# Estimating the optimum field of the narrowest packet

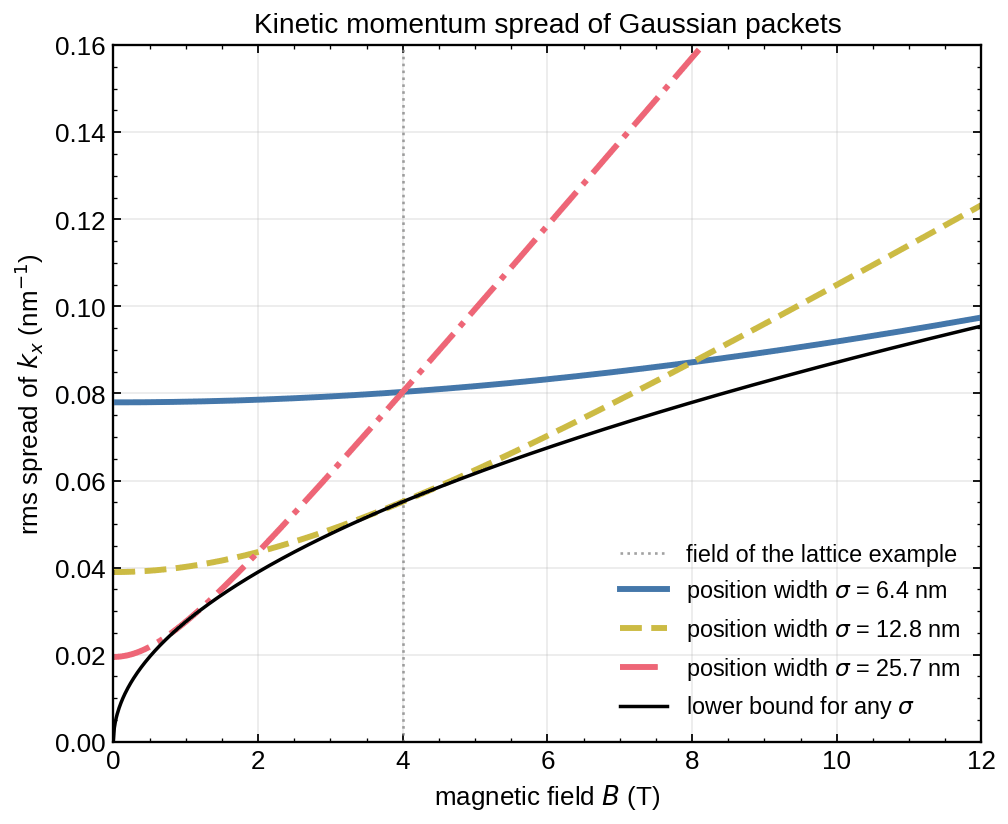

Three isotropic Gaussian packets of fixed position width $\sigma$ per axis compete for the smallest spread in kinetic momentum, given here by an analytic formula with $\vec B$ along $z$. Follow the lowest coloured curve from left to right: salmon leads first, then yellow, then blue. Salmon and yellow each touch the black bound within the plotted range, but blue does not. At what field would it?

The variance is

$$(\Delta k_x)^2=\frac{1}{4\sigma^2}+\left(\frac{eB}{2\hbar}\right)^2\sigma^2 .$$

Two packets therefore tie at $B_{12}=\hbar/(e\sigma_1\sigma_2)$, while a single packet touches the bound at $B^*=\hbar/(e\sigma^2)$. Combining the three crossings eliminates the other two widths and $\hbar/e$:

$$B^*_{\rm blue}=\frac{B_{\rm blue,yellow}\,B_{\rm blue,salmon}}{B_{\rm yellow,salmon}} .$$

**Readings.** Blue meets yellow at $8.0\pm0.1$ T, and yellow meets salmon at $2.0\pm0.1$ T. Take the blue–salmon crossing from the field axis, also to $\pm0.1$ T. The optimum is four times that reading:

$$B^*_{\rm blue}=16\pm1\ \text{T}.$$

Adding the independent reading errors in quadrature gives nearly 6%, most of it from the yellow–salmon crossing, where 0.1 T is already 5%.

**Choosing a width.** Blue thus takes the lead at half its own optimum field. At $B^*/2$ the formula puts any such packet a factor $\sqrt{5/4}\approx1.12$ above the bound; the gap between blue and black at the blue–yellow crossing confirms it. Yellow is at twice its optimum there and pays the same factor. Widths spaced by factors of two therefore cost at most 12% in momentum spread between neighbouring optima.

At a tie, the narrower packet is the better choice for one-band dynamics: the interband amplitude induced by the magnetic field scales as $B\sigma$, so equal momentum spreads do not mean equal errors.